# Thermodynamically attainable region and overshoot bound for three isomers

## Statement

**Premises.** A fixed, large number $N$ of particles is distributed over three isomers $A_1,A_2,A_3$.

1. The isomers have equal free energy and do not interact. All $N$ particles are counted in the fractions $x_1,x_2,x_3$, with $x_i\ge 0$ and $x_1+x_2+x_3=1$.
2. The temperature $T$ and the boundaries of the system are fixed, no particles enter or leave, and no work is done on the system.
3. Degrees of freedom other than the composition are equilibrated at $T$, and the free energy of any catalyst stays constant.
4. The composition changes continuously in time.

**Conventions.** The compositions form a triangle $\Delta$ whose vertices are the pure isomers. Its centre is $c=(1/3,1/3,1/3)$. Define

$$\varphi(x)=\sum_{i=1}^{3}x_i\ln x_i ,\qquad 0\ln 0=0 .$$

A path in $\Delta$ is called *admissible* if it is continuous and $\varphi$ never increases along it. The attainable region of a starting composition is the set of end points of all admissible paths from it.

**Result.** Starting from pure $A_1$, the attainable region is

$$\mathcal R_1=\{x\in\Delta:\ \varphi(x)\le-\ln 2\}\ \cup\ \{x\in\Delta:\ x_1>1/2\}. \tag{1}$$

The largest fraction of $A_2$ in this region is the root $x_*$, between $1/2$ and $1$, of

$$x\ln x+(1-x)\ln\frac{1-x}{2}=-\ln 2 , \tag{2}$$

which is $x_*\approx$ 0.773. The same bound holds for $A_3$ by symmetry. Since the equilibrium fraction is $1/3$, an isomer that is absent at the start can overshoot its equilibrium fraction by a factor of at most $3x_*\approx$ 2.32.

The proof first establishes that $\varphi$ cannot increase. It then shows that the minima of $\varphi$ on the edges separate the corners of the triangle, and finally maximises $x_2$ over the region that remains.

## 1. Free energy as a function of composition

Let $q$ be the partition function of one particle, the same for each isomer by premise 1. For particles on fixed sites, the partition function at given numbers $N_i=Nx_i$ is

$$Z=\frac{N!}{N_1!\,N_2!\,N_3!}\,q^N .$$

For an ideal gas there is a further factor $1/N!$, which does not depend on composition. Stirling's formula, $\ln N!=N\ln N-N+O(\ln N)$, gives to leading order in $N$

$$\ln\frac{N!}{N_1!\,N_2!\,N_3!}
=N\ln N-\sum_i N_i\ln N_i
=-N\sum_i x_i\ln x_i .$$

With $F=-k_BT\ln Z$, the Helmholtz free energy is therefore

$$F(x)=F_0+Nk_BT\,\varphi(x), \tag{3}$$

where $F_0$ does not depend on $x$.

The function $t\ln t$ is strictly convex on $[0,1]$, so $\varphi$ is strictly convex on $\Delta$. By symmetry and strict convexity its unique minimum is at $c$, where $\varphi=-\ln 3$. At each vertex $\varphi=0$.

## 2. Why the free energy cannot increase

Consider any time interval. Let the system take heat $Q$ from a bath at temperature $T$, and let work $W$ be done on the system. The first law gives $\Delta U=Q+W$, and the entropy change of the bath is $-Q/T$. Hence

$$\Delta F=\Delta U-T\Delta S
=W-T\left(\Delta S-\frac{Q}{T}\right)\le W, \tag{4}$$

because the bracket is the total entropy change, which the second law makes non-negative. Premise 2 sets $W=0$, so $\Delta F\le0$ on every interval. By equation (3), $\varphi$ cannot increase, and every composition path that satisfies the premises is admissible.

## 3. Edge minima separate the corners

On the edge between $A_1$ and $A_2$, where $x_3=0$, write $x_1=x$. Then

$$\varphi=x\ln x+(1-x)\ln(1-x),\qquad
\frac{d\varphi}{dx}=\ln\frac{x}{1-x}.$$

The derivative changes from negative to positive at $x=1/2$, so the edge minimum is $\varphi=-\ln2$, at the midpoint. The other two edges have the same minimum by symmetry.

**Lemma 1.** If no fraction exceeds $1/2$, then $\varphi(x)\le-\ln2$.

*Proof.* The compositions with all $x_i\le1/2$ form the triangle whose vertices are the three edge midpoints. Each of its points is a weighted average of these midpoints. By convexity, $\varphi$ at the point is no larger than the same weighted average of its values at the midpoints, and all three values are $-\ln2$. $\square$

Hence every composition with $\varphi>-\ln2$ lies in one of the three corners $\{x_i>1/2\}$. These corners are disjoint, because two fractions cannot both exceed $1/2$.

## 4. Nothing outside the region can be reached

Let an admissible path lead from pure $A_1$ to a composition $y$.

If $\varphi(y)\le-\ln2$, then $y$ belongs to the first set in (1).

If $\varphi(y)>-\ln2$, then $\varphi>-\ln2$ on the whole path, since $\varphi$ has nowhere been smaller than its final value. By Lemma 1 the path stays in the union of the three corners. The corners are disjoint and open relative to $\Delta$, so a continuous path cannot pass from one to another within their union. The path starts in the corner $x_1>1/2$ and remains there. Thus $y_1>1/2$, and $y$ belongs to the second set in (1).

## 5. Everything inside the region can be reached

**Lemma 2.** If $y_1$ is a largest fraction of $y$, the straight path from pure $A_1$ to $y$ is admissible.

*Proof.* For $y$ equal to pure $A_1$ there is nothing to show. Otherwise parametrise the path by $s$ from $0$ to $1$:

$$x_1=1-s(1-y_1),\qquad x_2=sy_2,\qquad x_3=sy_3 .$$

Differentiation at the end point gives

$$\left.\frac{d\varphi}{ds}\right|_{s=1}
=-(1-y_1)(\ln y_1+1)+y_2(\ln y_2+1)+y_3(\ln y_3+1).$$

The terms without logarithms cancel because $y_2+y_3=1-y_1$. What remains is

$$\left.\frac{d\varphi}{ds}\right|_{s=1}
=\sum_i y_i\ln y_i-\ln y_1 . \tag{5}$$

A fraction $y_i=0$ stays zero on the path and contributes nothing. The sum in (5) is a weighted average of the logarithms of the non-zero fractions, so it is at most $\ln y_1$, the largest of them. The slope at the end is therefore not positive. Since $\varphi$ is convex in $s$, its slope does not decrease with $s$, and it is not positive anywhere earlier. $\square$

Lemma 2 reaches every composition with $x_1>1/2$. It also reaches the midpoint $m=(1/2,1/2,0)$.

It remains to reach an arbitrary $y$ with $\varphi(y)\le-\ln2$. On each ray from $c$ to the boundary of $\Delta$, $\varphi$ increases strictly, because it is strictly convex and has its minimum at $c$. It starts at $-\ln3$ and ends on an edge, where it is at least $-\ln2$. Each ray therefore contains exactly one point with $\varphi=-\ln2$. These points are the boundary of the compact convex set $\{\varphi\le-\ln2\}$, which has $c$ in its interior, so they form a continuous closed curve. The midpoint $m$ lies on it.

An admissible path to $y$ now has three parts:

1. Go straight from pure $A_1$ to $m$.
2. Follow the curve $\varphi=-\ln2$ to the ray that contains $y$.
3. Move inward on this ray to $y$.

On these parts $\varphi$ does not increase, stays constant, and does not increase, respectively. For $y=c$ any ray may be chosen. This proves (1).

## 6. The largest fraction of the second isomer

In the part of $\mathcal R_1$ with $x_1>1/2$, the fraction $x_2$ is below $1/2$. Larger values must come from the part with $\varphi\le-\ln2$.

Fix $x_2=x$. The other two fractions add up to $1-x$. Convexity of $t\ln t$ gives

$$x_1\ln x_1+x_3\ln x_3\ \ge\ (1-x)\ln\frac{1-x}{2},$$

with equality for $x_1=x_3=(1-x)/2$. Therefore

$$\varphi\ \ge\ h(x)=x\ln x+(1-x)\ln\frac{1-x}{2}. \tag{6}$$

A composition with $x_2=x$ and $\varphi\le-\ln2$ exists exactly when $h(x)\le-\ln2$. The derivative is

$$h'(x)=\ln\frac{2x}{1-x},$$

which is positive for $x>1/3$. Moreover,

$$h(1/2)=-\frac32\ln2<-\ln2,\qquad h(1)=0>-\ln2 .$$

Thus $h(x)=-\ln2$ has one root $x_*$ between $1/2$ and $1$, and values $x>x_*$ are excluded. The root is attained at

$$x_1=x_3=\frac{1-x_*}{2},\qquad x_2=x_* .$$

This proves (2). Neither $T$ nor $N$ enters the equation, so the bound depends on neither.

The fraction $x_2=x$ is varied in the plot of $h(x)$, the lowest value of $\varphi$ at each $x$, with the remainder shared equally as $x_1=x_3=(1-x)/2$. From its minimum at $x=1/3$ the curve rises to cross the level $-\ln2$ at $x_*\approx$ 0.773. To the right of this crossing even the lowest $\varphi$ lies above $-\ln2$, so these fractions of $A_2$ are out of reach.

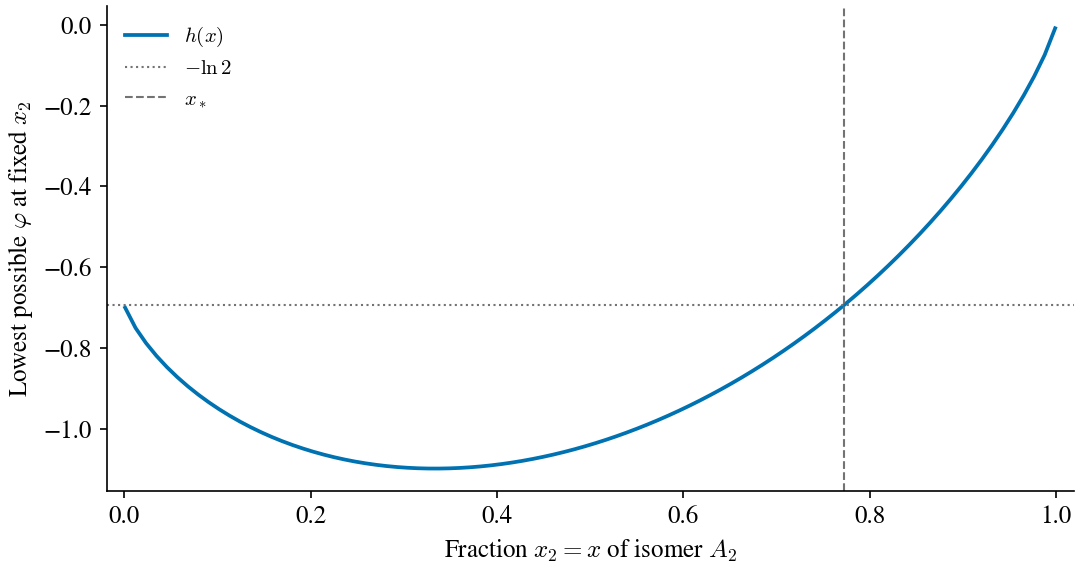

**Strictly decreasing free energy.** Suppose $\varphi$ must fall strictly. A path arriving at $x_2=x_*$ would have $\varphi>-\ln2$ at all earlier times. By Section 4 it would have $x_1>1/2$ until arrival, and by continuity $x_1\ge1/2$ at arrival. This contradicts $x_2=x_*>1/2$, so $x_*$ is not attained.

It can still be approached. Go straight from pure $A_1$ to a point between $m$ and $c$, close to $m$. There $x_1=x_2$ are the largest fractions, and the slope (5) is negative, so $\varphi$ falls strictly. Then turn the ray from $c$ towards the vertex $A_2$ while $\varphi$ is lowered steadily by an arbitrarily small amount. The end point can be brought as close as desired to the composition with $x_2=x_*$.

## 7. How the mechanism enters

The bound $x_*$ uses the total free energy alone. A premise about individual steps can tighten it.

**Separate isomerisations.** Suppose that the composition changes through conversions $A_i\to A_j$, each of which must lower $\varphi$ by itself. Transferring a small fraction $d\xi$ from $A_i$ to $A_j$ changes $\varphi$ by

$$d\varphi=\ln\frac{x_j}{x_i}\,d\xi ,$$

so each net conversion runs from the larger fraction to the smaller. Suppose $x_2$ exceeded $1/2$ at some time. Since the last moment at which $x_2=1/2$, it would have been the largest fraction, and no conversion could have increased it. This is a contradiction. For separate isomerisations the bound is therefore $x_2\le1/2$.

**A coupled step.** Now suppose that the joint conversion $2A_1\to A_2+A_3$ is also possible. For an advance $d\xi$ it gives

$$d\varphi=\ln\frac{x_2x_3}{x_1^2}\,d\xi , \tag{7}$$

which is negative as long as $x_2x_3<x_1^2$. Let $A_1\to A_2$ first run alone towards its own equilibrium $m$, and let the joint conversion then run alone. In the limit of a complete first stage the composition is

$$x_1=\frac12-2\xi,\qquad x_2=\frac12+\xi,\qquad x_3=\xi .$$

The second stage stops when $x_1^2=x_2x_3$, that is, when

$$3\xi^2-\frac52\xi+\frac14=0,\qquad \xi=\frac{5-\sqrt{13}}{12}.$$

The smaller root is taken because it is the one reached first from $\xi=0$. The limiting fraction is

$$x_2=\frac{11-\sqrt{13}}{12}\approx$$ 0.616.

It lies above the bound $1/2$ for separate isomerisations and below the thermodynamic bound $x_*$.

## 8. Numerical illustration: three orientations of a defect

Consider a model semiconductor crystal with cubic symmetry, held at fixed volume and cubic shape. It contains point defects whose axis can lie along $[100]$, $[010]$ or $[001]$. These orientations are the three isomers, and cubic symmetry gives them equal free energy. The defects are assumed not to interact, and their density is assumed to be $n=$ 10¹⁶ cm⁻³. The temperature is 300 K.

At the start all defects lie along $[100]$. Solving (2) gives the largest fraction that can lie along $[010]$ without work:

$$x_*\approx$$ 0.773.

At this limit each of the other two orientations holds a fraction 0.114.

Now suppose a reading assigns a fraction 0.80 to $[010]$, with the remainder shared equally by the other two orientations. Equation (6) holds with equality and gives $\varphi=$ −0.639. This is lower than the initial value $0$, so comparing the initial and final free energies does not exclude the reading. It is higher than $-\ln2\approx$ −0.693, however, and $x_1$ is below $1/2$. By (1), the composition is unattainable without work.

The work needed can be bounded as well. On any continuous path to this composition, $x_1$ must pass through $1/2$. There Lemma 1 gives $\varphi\le-\ln2$. From that moment on, (3) and (4) require a work per volume of at least

$$w=nk_BT\left[h(x)+\ln2\right],$$

evaluated at the fraction of the reading. This gives $w\approx$ 2.24 J/m³, or 1.40 meV per defect.